# Molecules leaving a surface over a one-dimensional barrier

Dear colleague,

Suppose that nitrogen atoms recombine on a metal and that the molecule must cross a barrier on its way out. Below I derive the angular and energy distributions of the desorbing N₂ for a barrier that acts only on the motion along the surface normal. The result is known as the van Willigen distribution. I then work out how to read a barrier from an angular measurement, and I close with numbers for a model of N₂ on ruthenium.

## 1. Conventions and premises

The angle $\theta$ is measured from the surface normal, $E$ is the translational energy of a molecule far from the surface, $m$ is its mass, and $k$ is Boltzmann's constant. Intensities are fluxes: molecules per unit time, per unit surface area and per unit solid angle. If your detector responds to number density, its signal is the flux divided by the speed, so each speed class must be multiplied by its speed before you compare it with the formulas here.

The premises are these.

1. **Flat barrier.** The centre of mass moves classically in a potential $V(z)$ that depends on the height $z$ alone. It vanishes far away and has one maximum, of height $E_0\ge 0$. Energy is not exchanged with internal motion or with the solid before the barrier is crossed.
2. **Sticking behind the barrier.** A molecule that crosses the barrier from outside sticks with a probability $s_0$ that does not depend on its energy, direction or internal state. A molecule that fails to cross is reflected.
3. **Thermal adsorbate.** During desorption the adsorbate is distributed over its states as in equilibrium at the surface temperature $T$ and the momentary coverage.
4. **Time reversal.** The microscopic dynamics is invariant under reversal of time, so detailed balance holds in equilibrium.

Premise 3 lets us compute desorption into vacuum from an equilibrium situation. The desorbing flux is fixed by the state of the adsorbate. That state is the same as it would be beneath an ideal gas at temperature $T$ whose density $n_g$ is in equilibrium with the given coverage. I therefore imagine this gas present, find the desorbing flux, and take the gas away again.

## 2. What the imagined gas sends to the surface

The gas has the Maxwell velocity distribution

$$f(\mathbf v)=n_g\left(\frac{m}{2\pi kT}\right)^{3/2}e^{-mv^2/2kT}.$$

Molecules with speed between $v$ and $v+dv$, moving within the solid angle $d\Omega$ about a direction at angle $\theta$, occupy the velocity volume $v^2\,dv\,d\Omega$. They approach the surface with normal velocity $v\cos\theta$. Their flux is

$$dJ_{\rm in}=v\cos\theta\, f(\mathbf v)\,v^2\,dv\,d\Omega .$$

Now change from speed to energy. From $E=mv^2/2$ we have $v^2=2E/m$ and $v\,dv=dE/m$, hence $v^3dv=2E\,dE/m^2$. This gives

$$dJ_{\rm in}=n_g\left(\frac{m}{2\pi kT}\right)^{3/2}\frac{2}{m^2}\,E\,e^{-E/kT}\cos\theta\,dE\,d\Omega .$$

The total collision rate $Z$ follows from two integrals, $\int_0^\infty E\,e^{-E/kT}dE=(kT)^2$ and $\int\cos\theta\,d\Omega=\pi$ over the half-space:

$$Z=n_g\sqrt{\frac{kT}{2\pi m}} .$$

With $Z$ as prefactor the incident flux takes the compact form

$$dJ_{\rm in}=\frac{Z}{\pi (kT)^2}\,E\,e^{-E/kT}\cos\theta\,dE\,d\Omega. \tag{1}$$

## 3. Which molecules stick

Because $V$ depends on $z$ alone, there is no force parallel to the surface, and the sum $mv_z^2/2+V(z)$ is conserved up to the barrier. Far away this sum equals the normal energy

$$E_n=\tfrac12 m(v\cos\theta)^2=E\cos^2\theta .$$

The barrier is crossed when $E_n>E_0$. The sticking probability is therefore a step,

$$S(E,\theta)=\begin{cases}s_0, & E\cos^2\theta>E_0,\\ 0, & E\cos^2\theta<E_0.\end{cases} \tag{2}$$

At a fixed angle this means a threshold in total energy, $E_c(\theta)=E_0/\cos^2\theta$. It grows with angle because the parallel part of the energy does not help.

## 4. Detailed balance turns sticking into desorption

In equilibrium, the molecules that stick out of a given range of energy and direction are balanced by molecules that desorb into the time-reversed range. Reversal changes the sign of the velocity and leaves the energy alone. A molecule arriving along a line at angle $\theta$ to the normal becomes one leaving along the same line, again at angle $\theta$. Internal states are paired with reversed states of equal energy and thus equal Boltzmann weight. Since $S$ does not depend on the internal state, the sum over these states adds nothing to the dependence on $E$ and $\theta$.

The desorbing flux is therefore $S$ times the incident flux (1):

$$dJ_{\rm des}=\frac{s_0Z}{\pi(kT)^2}\,E\,e^{-E/kT}\cos\theta\,dE\,d\Omega\quad\text{for }E>\frac{E_0}{\cos^2\theta}, \tag{3}$$

and zero below that threshold. By premise 3 this flux persists when the imagined gas is removed. The coverage enters through the factor $s_0Z$, which cancels from every normalised distribution below.

## 5. The angular distribution

Define the reduced barrier and the reduced threshold,

$$\varepsilon=\frac{E_0}{kT},\qquad x=\frac{\varepsilon}{\cos^2\theta}.$$

To find the flux per solid angle, $P(\theta)$, integrate (3) over energy with $t=E/kT$. One integration by parts gives

$$\int_x^\infty t\,e^{-t}dt=x\,e^{-x}+\int_x^\infty e^{-t}dt=(1+x)\,e^{-x},$$

so that

$$P(\theta)=\frac{s_0Z}{\pi}\cos\theta\,(1+x)\,e^{-x}. \tag{4}$$

At $\theta=0$ we have $x=\varepsilon$. Divide (4) by its value there, and use $1/\cos^2\theta-1=\tan^2\theta$ in the exponent:

$$\frac{P(\theta)}{P(0)}=\cos\theta\;\frac{1+\varepsilon/\cos^2\theta}{1+\varepsilon}\;e^{-\varepsilon\tan^2\theta}.$$

Multiplying numerator and denominator by $\cos^2\theta$ yields the angular distribution

$$\boxed{\frac{P(\theta)}{P(0)}=\frac{\varepsilon+\cos^2\theta}{(1+\varepsilon)\cos\theta}\;e^{-\varepsilon\tan^2\theta}} \tag{5}$$

For $\varepsilon=0$ it reduces to $\cos\theta$, the cosine law.

## 6. The exponent near the normal

Angular data are conveniently compared with a power $\cos^n\theta$. To find the power that matches (5) near the normal, set $u=\tan^2\theta$, so that $\cos\theta=(1+u)^{-1/2}$, and abbreviate $a=\varepsilon/(1+\varepsilon)$. Equation (5) becomes

$$\ln\frac{P(\theta)}{P(0)}=-\tfrac12\ln(1+u)+\ln(1+au)-\varepsilon u. \tag{6}$$

To first order in $u$ the right-hand side is $-\left(\tfrac12+\varepsilon-a\right)u$. For the power law, $\ln\cos^n\theta=-\tfrac n2\ln(1+u)$, which to first order is $-nu/2$. Equating the two and using $\varepsilon-a=\varepsilon^2/(1+\varepsilon)$ gives

$$\boxed{n=1+\frac{2\varepsilon^2}{1+\varepsilon}} \tag{7}$$

You will want to use this backwards. Equation (7) is the quadratic $2\varepsilon^2-(n-1)\varepsilon-(n-1)=0$, whose non-negative root is

$$\varepsilon=\frac{(n-1)+\sqrt{(n-1)(n+7)}}{4}. \tag{8}$$

For $n\ge1$ this root increases with $n$, so a sharper distribution means a higher barrier at given $T$.

### Away from the normal the power law lies too high

The match in (7) concerns the curvature at $\theta=0$. For larger angles, consider the difference of logarithms

$$h(u)=\ln\frac{P(\theta)}{P(0)}-\ln\cos^n\theta=\ln(1+au)-\varepsilon u+\varepsilon a\ln(1+u),$$

where $(n-1)/2=\varepsilon a$ was used. Its derivative is

$$h'(u)=\frac{a}{1+au}-\varepsilon+\frac{\varepsilon a}{1+u}.$$

Since $a+\varepsilon a=\varepsilon$, the constant can be split between the two fractions:

$$h'(u)=\left(\frac{a}{1+au}-a\right)+\left(\frac{\varepsilon a}{1+u}-\varepsilon a\right)=-au\left(\frac{a}{1+au}+\frac{\varepsilon}{1+u}\right).$$

For $\varepsilon>0$ and $u>0$ this is negative. Because $h(0)=0$, it follows that $h<0$: at every angle between the normal and grazing, the distribution (5) lies below $\cos^n\theta$ with $n$ from (7).

This matters when you determine an exponent from two readings, one at the normal and one at an angle $\theta$. Such an exponent is

$$n_{\rm app}(\theta)=\frac{\ln[P(\theta)/P(0)]}{\ln\cos\theta}. \tag{9}$$

Its denominator is negative, so $h<0$ implies $n_{\rm app}(\theta)>n$. Inserting $n_{\rm app}$ for $n$ in (8) then gives a barrier that is too high. The safe procedure is to fit (5) itself.

## 7. The energy distribution at a fixed angle

Dividing (3) by its energy integral gives the normalised flux distribution of energy in direction $\theta$:

$$p(E\,|\,\theta)=\frac{E\,e^{-E/kT}}{(kT)^2(1+x)\,e^{-x}},\qquad E>\frac{E_0}{\cos^2\theta}. \tag{10}$$

Its mean requires one further integral, again by parts:

$$\int_x^\infty t^2e^{-t}dt=x^2e^{-x}+2\int_x^\infty t\,e^{-t}dt=(2+2x+x^2)\,e^{-x}.$$

Hence

$$\boxed{\langle E\rangle_\theta=kT\,\frac{2+2x+x^2}{1+x},\qquad x=\frac{E_0}{kT\cos^2\theta}} \tag{11}$$

Writing the numerator as $(1+x)^2+1$ makes its behaviour plain:

$$\langle E\rangle_\theta=kT\left(1+x+\frac1{1+x}\right),\qquad \frac{d\langle E\rangle_\theta}{dx}=kT\left[1-\frac1{(1+x)^2}\right].$$

The derivative is positive for $x>0$, and $x$ grows with $\theta$ when $E_0>0$. The mean energy therefore rises with angle. For $E_0=0$ it equals $2kT$ in every direction.

The same form separates the threshold from the thermal excess. Since $kTx=E_c(\theta)$,

$$\langle E\rangle_\theta-E_c(\theta)=kT\left(1+\frac1{1+x}\right),$$

which falls from $2kT$ at $x=0$ towards $kT$ at large $x$. The rise in mean energy thus comes from the threshold, while the excess above it shrinks.

## 8. A check by summing over all angles

The total flux and the overall mean energy can be found without mentioning angles. Let $E_t$ be the energy of motion parallel to the surface. In the flux element $v_z\,dv_x\,dv_y\,dv_z$ we have $v_z\,dv_z=dE_n/m$, and after integration over azimuth $dv_x\,dv_y$ becomes $2\pi\,dE_t/m$. The desorbing flux is therefore proportional to

$$e^{-E_n/kT}\,e^{-E_t/kT}\,dE_n\,dE_t,\qquad E_n>E_0,\quad E_t>0 .$$

The part of the incident flux that can cross is $e^{-\varepsilon}$. Among the crossing molecules, the mean normal energy is $E_0+kT$ and the mean parallel energy is $kT$, so

$$\langle E\rangle=E_0+2kT. \tag{12}$$

The angular formulas must agree with this. With $c=\cos\theta$ and $d\Omega=2\pi\,dc$, equation (4) gives the total flux

$$\int P\,d\Omega=2s_0Z\int_0^1c\,(1+x)\,e^{-x}dc .$$

For $\varepsilon>0$, substitute $c^2=\varepsilon/x$, so that $c\,dc=-\varepsilon\,dx/(2x^2)$:

$$\int P\,d\Omega=s_0Z\,\varepsilon\int_\varepsilon^\infty\left(\frac1x+\frac1{x^2}\right)e^{-x}dx=s_0Z\,\varepsilon\left[-\frac{e^{-x}}{x}\right]_\varepsilon^\infty=s_0Z\,e^{-\varepsilon}.$$

The energy flux has $2+2x+x^2$ in place of $1+x$, together with a factor $kT$:

$$\int\langle E\rangle_\theta P\,d\Omega=s_0Z\,kT\,\varepsilon\int_\varepsilon^\infty\left(1+\frac2x+\frac2{x^2}\right)e^{-x}dx=s_0Z\,kT\,(\varepsilon+2)\,e^{-\varepsilon}.$$

The quotient is $E_0+2kT$, in agreement with (12).

## 9. The slowest molecule in a flight-time measurement

The threshold also appears in arrival times. From $E_c=E_0/\cos^2\theta$, the lowest speed at angle $\theta$ is $\sqrt{2E_0/m}/\cos\theta$. If desorption happens at time zero and the molecule flies freely over a path $L$, the latest arrival is

$$t_{\max}(\theta)=L\cos\theta\,\sqrt{\frac{m}{2E_0}}. \tag{13}$$

Turning the detector away from the normal at fixed $L$ brings this cutoff forward by the factor $\cos\theta$.

## 10. Illustration: a model of N₂ leaving ruthenium

Consider the surface of a ruthenium wiring film from which N₂ desorbs by recombination. I treat it as a model surface obeying the four premises, with an assumed barrier $E_0$ of 0.2 eV and an assumed surface temperature of 900 K. The numbers that follow belong to this model.

The thermal energy $kT$ is 0.0776 eV, so the reduced barrier is $\varepsilon$ = 2.58. Equation (7) then gives the near-normal exponent $n$ = 4.72. Equations (5) and (11) give the following table.

| $\theta$ (degrees) | threshold $E_c$ (eV) | $P(\theta)/P(0)$ | $\cos^n\theta$ | mean energy (eV) |
|---|---|---|---|---|
| 0 | 0.2 | 1 | 1 | 0.299 |
| 20 | 0.226 | 0.732 | 0.746 | 0.324 |
| 40 | 0.341 | 0.188 | 0.285 | 0.433 |
| 60 | 0.800 | 6.90 × 10⁻⁴ | 0.0380 | 0.884 |

Without a barrier the mean energy would be $2kT$, or 0.155 eV, at each of these angles. Averaged over all directions, equation (12) gives 0.355 eV for the model with its barrier.

Suppose you had taken two readings, at the normal and at 40 degrees, and described them by a power of the cosine. Equation (9) gives $n_{\rm app}$ = 6.27. Using this in (8) would return a barrier of 0.264 eV instead of the 0.2 eV put in. Fitting the same two readings with (5) recovers the input.

The angle $\theta$ is varied in the plot, with the barrier held at 0.2 eV and the surface temperature at 900 K; the curves are the distribution (5), the power $\cos^n\theta$ with $n$ from (7), and the cosine law for no barrier. Near the normal the first two almost coincide, but at the second reading, marked by the vertical line, the power law lies clearly above (5). Both fall off much faster than the cosine law.

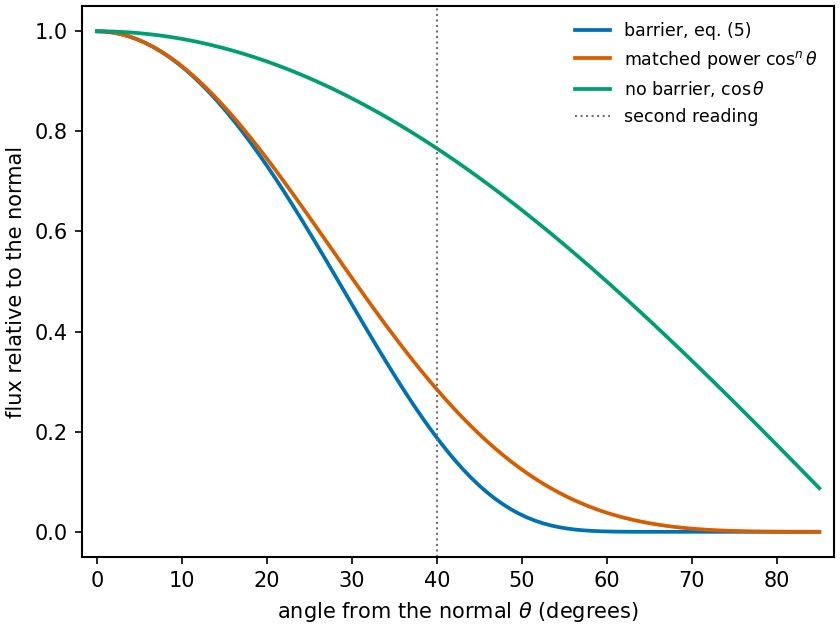

For the arrival times take an N₂ mass of 28.01 amu and a flight path of 20 cm. By (13), the last molecules arrive after 170 µs at the normal and after 85.2 µs at 60 degrees. In this model the molecules at the larger angle are fewer, more energetic on average, and subject to an earlier cutoff.